\section*{Channel shortening by hydrogen from doped source and drain}

\subsection*{Problem and conventions}

An IGZO display transistor is held at 350~$^\circ$C during passivation. Its source and drain are doped with hydrogen, and hydrogen diffuses from them into the channel. The model treats the channel film as one-dimensional.

\begin{itemize}
\item The coordinate $x$ runs from the source edge, $x=0$, to the drain edge, $x=L$. The length $L$ is the distance between the doped edges before the anneal.
\item $N(x,t)$ is the density of hydrogen donors, with one donor per hydrogen atom. The anneal starts at $t=0$ with $N=0$ inside the channel.
\item Both edges are held at $N=N_s$ for $t>0$.
\item Film with $N\ge N_c$ counts as conducting and is added to source or drain, where $0<N_c<N_s$. The effective length $L_{\mathrm{eff}}$ is the total length of film with $N<N_c$.
\item $D$ is the diffusion coefficient of hydrogen at the anneal temperature, the same at every point and density.
\end{itemize}

The complementary error function and a shorthand for the one-edge profile are
\begin{equation}
\operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_z^\infty e^{-v^2}\,dv ,
\qquad
p(x,t)=\operatorname{erfc}\frac{x}{2\sqrt{Dt}} .
\label{eq:p}
\end{equation}
For $z\ge0$, $\operatorname{erfc}z$ falls steadily from 1 to 0. It therefore has an inverse $\operatorname{erfc}^{-1}$ on $(0,1]$, which is an inverse function and not a reciprocal.

\textbf{Result.} While the two diffusion profiles do not overlap,
\begin{equation}
L_{\mathrm{eff}}=L-4\sqrt{Dt}\;\operatorname{erfc}^{-1}\!\left(\frac{N_c}{N_s}\right).
\label{eq:result}
\end{equation}
``Do not overlap'' means that the hydrogen arriving from the far edge is set to zero at the point where the near-edge profile crosses $N_c$. The far-edge term has to be small against $N_c/N_s$, which is a stronger demand than being small against 1.

\subsection*{Route A: diffusion equation and similarity variable}

\textbf{Step 1: one edge.} Fick's law and conservation of hydrogen give
\begin{equation}
\frac{\partial N}{\partial t}=D\,\frac{\partial^2N}{\partial x^2}.
\label{eq:fick}
\end{equation}
Consider first the source edge alone, with film on the whole half-line $x>0$. The data are $N(0,t)=N_s$, $N(x,0)=0$ and $N\to0$ as $x\to\infty$. They contain no length, and the equation is unchanged under $x\to\lambda x$, $t\to\lambda^2t$. This suggests the trial form
\begin{equation}
N=N_s f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .
\end{equation}
The derivatives are
\begin{equation}
\frac{\partial N}{\partial t}=-N_s\frac{\eta}{2t}f'(\eta),
\qquad
D\frac{\partial^2N}{\partial x^2}=N_s\frac{1}{4t}f''(\eta).
\end{equation}
Setting them equal removes $x$ and $t$ as separate variables:
\begin{equation}
f''+2\eta f'=0 .
\end{equation}
This is a first-order equation for $f'$, with solution $f'=A e^{-\eta^2}$. The conditions $f(0)=1$ and $f(\infty)=0$ require
\begin{equation}
-1=\int_0^\infty f'\,d\eta=A\,\frac{\sqrt\pi}{2},
\qquad A=-\frac{2}{\sqrt\pi}.
\end{equation}
Integration from $\eta$ to infinity gives $f(\eta)=\operatorname{erfc}\eta$. The one-edge profile is $N=N_s\,p(x,t)$.

\textbf{Step 2: two edges.} The drain edge alone gives $N_s\,p(L-x,t)$. The sum of the two profiles satisfies (\ref{eq:fick}) and starts from zero inside the channel, but at each edge it exceeds $N_s$ by $N_s\,p(L,t)$. To remove the excess, let $w(x,t)$ solve the diffusion equation on $0<x<L$ with $w=0$ at $t=0$ and $w=p(L,t)$ at both edges. Then
\begin{equation}
\frac{N}{N_s}=p(x,t)+p(L-x,t)-w(x,t)
\label{eq:two}
\end{equation}
meets all the conditions of the finite channel. The bounded solution with these data is unique, so (\ref{eq:two}) is the density.

The maximum principle for the diffusion equation confines $w$ between the smallest and largest of its initial and edge values up to time $t$. Since $p(L,t)$ grows with time,
\begin{equation}
0\le w(x,t)\le p(L,t)\le p(L-x,t).
\end{equation}
Inserting this in (\ref{eq:two}) yields
\begin{equation}
p(x,t)\le\frac{N}{N_s}\le p(x,t)+p(L-x,t).
\label{eq:sandA}
\end{equation}
The drain edge thus changes the source-side profile by an amount between zero and $N_s\,p(L-x,t)$.

\textbf{Step 3: the fronts.} Without overlap, $p(L-x,t)$ is set to zero at the source-side front. The two bounds in (\ref{eq:sandA}) then coincide, and the front $x_c$ obeys
\begin{equation}
\operatorname{erfc}\frac{x_c}{2\sqrt{Dt}}=\frac{N_c}{N_s},
\qquad
x_c=2\sqrt{Dt}\;\operatorname{erfc}^{-1}\!\left(\frac{N_c}{N_s}\right).
\label{eq:xc}
\end{equation}
By mirror symmetry the drain-side front lies at $L-x_c$. The film between the fronts has length $L-2x_c$, which is (\ref{eq:result}). One factor 2 comes from the diffusion profile and the other from the two edges.

\subsection*{Route B: counting random walks}

This route starts from atomic jumps and does not use (\ref{eq:fick}).

\textbf{Step 1: the jump rule.} Divide the channel into sites $j=0,1,\dots,M$ with spacing $a=L/M$. In each time step $\tau$ every hydrogen atom jumps to the left or right neighbour with probability $1/2$ each. The mean-square displacement is $a^2$ per step, and $D$ is defined by $\langle x^2\rangle=2Dt$, so
\begin{equation}
D=\frac{a^2}{2\tau}.
\label{eq:D}
\end{equation}
Let $n_j^m$ be the mean number of atoms on site $j$ after $m$ steps. Atoms reach an interior site from its two neighbours:
\begin{equation}
n_j^{m+1}=\tfrac12\left(n_{j-1}^m+n_{j+1}^m\right),
\qquad n_0^m=n_M^m=n_s,
\qquad n_j^0=0\ \ (0<j<M).
\label{eq:rec}
\end{equation}
The edge sites are reset to $n_s$ after each step.

\textbf{Step 2: density as a visiting probability.} Release one test walker at site $j$. Let $h_j^m$ be the probability that it visits site $0$ or site $M$ within $m$ steps. Its first step leads to $j-1$ or $j+1$ with equal probability, so
\begin{equation}
h_j^{m+1}=\tfrac12\left(h_{j-1}^m+h_{j+1}^m\right),
\qquad h_0^m=h_M^m=1,
\qquad h_j^0=0\ \ (0<j<M).
\end{equation}
This is (\ref{eq:rec}) divided by $n_s$, with the same starting values. By induction on $m$,
\begin{equation}
\frac{n_j^m}{n_s}=h_j^m .
\end{equation}
The relative hydrogen density at a point is the probability that a walker from that point has reached a doped edge.

\textbf{Step 3: separate the edges.} Let the test walker continue on an unbounded line after it has met an edge. This does not alter whether an edge was visited. Let $p_j^m$ be the probability that the walker visits a given site at distance $j$ within $m$ steps. The event ``source or drain visited'' is the union of two events with probabilities $p_j^m$ and $p_{M-j}^m$. A union is at least as probable as either event and at most as probable as their sum:
\begin{equation}
p_j^m\le\frac{n_j^m}{n_s}\le p_j^m+p_{M-j}^m .
\label{eq:sandB}
\end{equation}

\textbf{Step 4: reflection.} Let $S_m$ be the displacement after $m$ steps, counted positive towards the chosen site. A walk with $S_m\ge j$ must have visited distance $j$. A walk that visited distance $j$ but ended with $S_m<j$ is paired with one that ended at $S_m>j$: reverse every step after the first visit. The pairing is one-to-one, and paired walks are equally probable. Hence
\begin{equation}
p_j^m=P(S_m\ge j)+P(S_m>j).
\label{eq:reflect}
\end{equation}

\textbf{Step 5: small steps.} Let $a\to0$ and $\tau\to0$ with $D$ in (\ref{eq:D}) fixed, and put $j=x/a$, $m=t/\tau$. $S_m$ is a sum of $m$ independent steps of mean 0 and variance 1. By the central limit theorem $S_m/\sqrt m$ tends to a standard normal variable, while
\begin{equation}
\frac{j}{\sqrt m}=\frac{x}{a}\sqrt{\frac{\tau}{t}}=\frac{x}{\sqrt{2Dt}} .
\end{equation}
Both terms in (\ref{eq:reflect}) have the same limit, since the probability of ending at one particular site tends to zero. Therefore
\begin{equation}
p_j^m\to 2\int_x^\infty\frac{e^{-v^2/(4Dt)}}{\sqrt{4\pi Dt}}\,dv
=\operatorname{erfc}\frac{x}{2\sqrt{Dt}} .
\end{equation}

\textbf{Step 6: the fronts.} Without overlap, a walker from the source-side front has zero probability of reaching the drain. Then (\ref{eq:sandB}) reduces to $N/N_s=\operatorname{erfc}[x/(2\sqrt{Dt})]$ at that front. Setting $N=N_c$ and solving for $x$ gives a penetration depth of $2\sqrt{Dt}\,\operatorname{erfc}^{-1}(N_c/N_s)$. The drain side loses the same length. Subtracting both depths from $L$ gives (\ref{eq:result}).

\subsection*{What each route assumes}

\textbf{Both routes.}
\begin{itemize}
\item Hydrogen moves along $x$; none enters or leaves through the top and bottom of the film.
\item No hydrogen is trapped, released or consumed inside the channel.
\item The edges stay at fixed positions and supply enough hydrogen to remain at $N_s$.
\item The far-edge contribution is set to zero at each front, and the fronts have not met: $2x_c<L$.
\end{itemize}

\textbf{Route A.} Hydrogen is a continuous density that obeys Fick's law with a uniform $D$. The treatment of two edges also uses the linearity of the equation, uniqueness of the bounded solution and the maximum principle.

\textbf{Route B.} Jumps are independent, unbiased and of equal length, with a probability that does not depend on how many atoms occupy a site. The erfc profile follows when $a$ is taken to zero at fixed $D$, with $x$ and $t$ fixed.

\textbf{Temperature ramps.} Route A extends to a film of uniform temperature whose $D$ varies in time. With $\theta=\int_0^tD(t')\,dt'$, equation (\ref{eq:fick}) becomes $\partial N/\partial\theta=\partial^2N/\partial x^2$. The derivation then proceeds with $Dt$ replaced by $\theta$. Heating and cooling periods add their own integrals of $D$ to the total.

\subsection*{Numbers for a model channel}

Take $L=$ 3000~nm. The assumed parameters are $D=$ 10~nm$^2$/s at the anneal temperature, $N_s=$ 0.1~nm$^{-3}$ and $N_c=$ 0.001~nm$^{-3}$. The results belong to this model and are not measured properties of IGZO. The density ratio is 0.010, and its inverse complementary error function is 1.821.

\textbf{Bounds with overlap.} Both routes gave the same two-sided bound on $N/N_s$. The lower bound shows that the film conducts up to at least $x_c$ from each edge. For the upper bound, let $x_+$ be the root in $0<x<L/2$ of
\begin{equation}
p(x,t)+p(L-x,t)=\frac{N_c}{N_s}.
\end{equation}
The left side falls with $x$ on this interval, because the slope of the near-edge term is the larger in magnitude. A root therefore exists when $2p(L/2,t)<N_c/N_s<1$. Between $x_+$ and $L-x_+$ the density is below $N_c$, so
\begin{equation}
L-2x_+\le L_{\mathrm{eff}}\le L-2x_c .
\label{eq:bounds}
\end{equation}
Result (\ref{eq:result}) is the upper bound: overlap shortens the channel further.

\textbf{A separate check.} Separation of variables gives the finite-channel density as a sine series,
\begin{equation}
\frac{N}{N_s}=1-\frac4\pi\sum_{k=0}^{\infty}
\frac{\sin[(2k+1)\pi x/L]}{2k+1}\,
e^{-(2k+1)^2\pi^2Dt/L^2}.
\label{eq:series}
\end{equation}
Each term of the sum satisfies the diffusion equation and vanishes at both edges. At $t=0$ the sum times $4/\pi$ is the Fourier series of 1 on $0<x<L$, so the density starts from zero. The last column below uses the terms $k=0$ to $9$.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (h) & Result (\ref{eq:result}) (nm) & Lower bound (nm) & Series (nm)\\
\hline
1.0 & 1617.7 & 1617.7 & 1617.7\\
2.0 & 1045.1 & 1045.1 & 1045.1\\
3.5 & 413.9 & 387.3 & 387.3\\
\hline
\end{tabular}
\end{center}

In the first row the three lengths agree to the printed decimal. In the last row the result exceeds the series value by 26.6~nm, which is the effect of overlap.

\textbf{Closing of the channel.} Result (\ref{eq:result}) reaches zero at
\begin{equation}
t_0=\frac{L^2}{16D\left[\operatorname{erfc}^{-1}(N_c/N_s)\right]^2},
\end{equation}
here 4.71~h. The upper density bound reaches $N_c$ at midchannel when $2p(L/2,t)=N_c/N_s$. This gives the same expression with $N_c/N_s$ replaced by $N_c/(2N_s)$, here 3.97~h. The last resistive film disappears between these two times. At the earlier one the series gives a midchannel ratio $N/N_s$ of 0.01000, which matches $N_c/N_s$.

The two curves for the effective length coincide at first; then the series falls below result (\ref{eq:result}) and drops steeply to zero, at a time when the result still gives 247~nm. Both are plotted against anneal time for $L=$ 3000~nm, $D=$ 10~nm$^2$/s and $N_c/N_s=$ 0.010, with the terms $k=0$ to $9$ in the series.

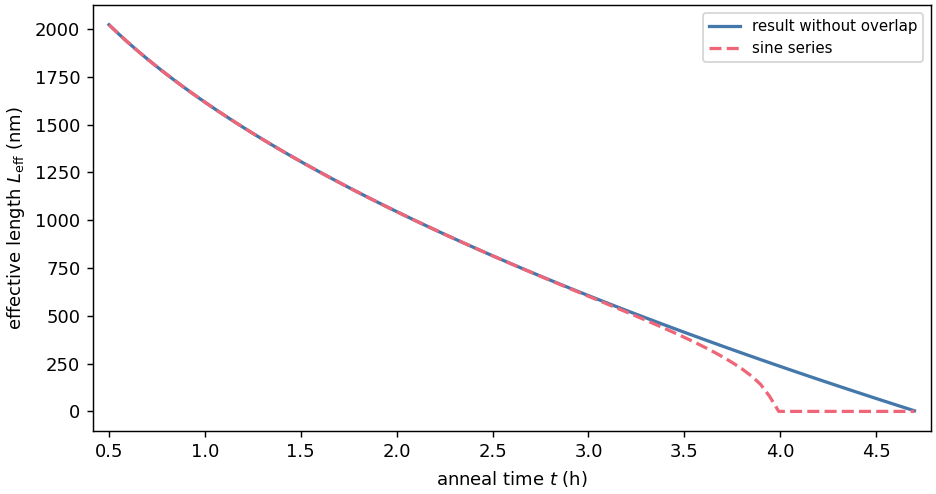

\textbf{Time budget.} For a permitted shortening $\Delta L$, solving (\ref{eq:result}) for time gives
\begin{equation}
t_{\max}=\frac{(\Delta L)^2}{16D\left[\operatorname{erfc}^{-1}(N_c/N_s)\right]^2}.
\end{equation}
With $\Delta L=$ 500~nm the model allows 471~s. Halving the permitted shortening divides the allowed time by four.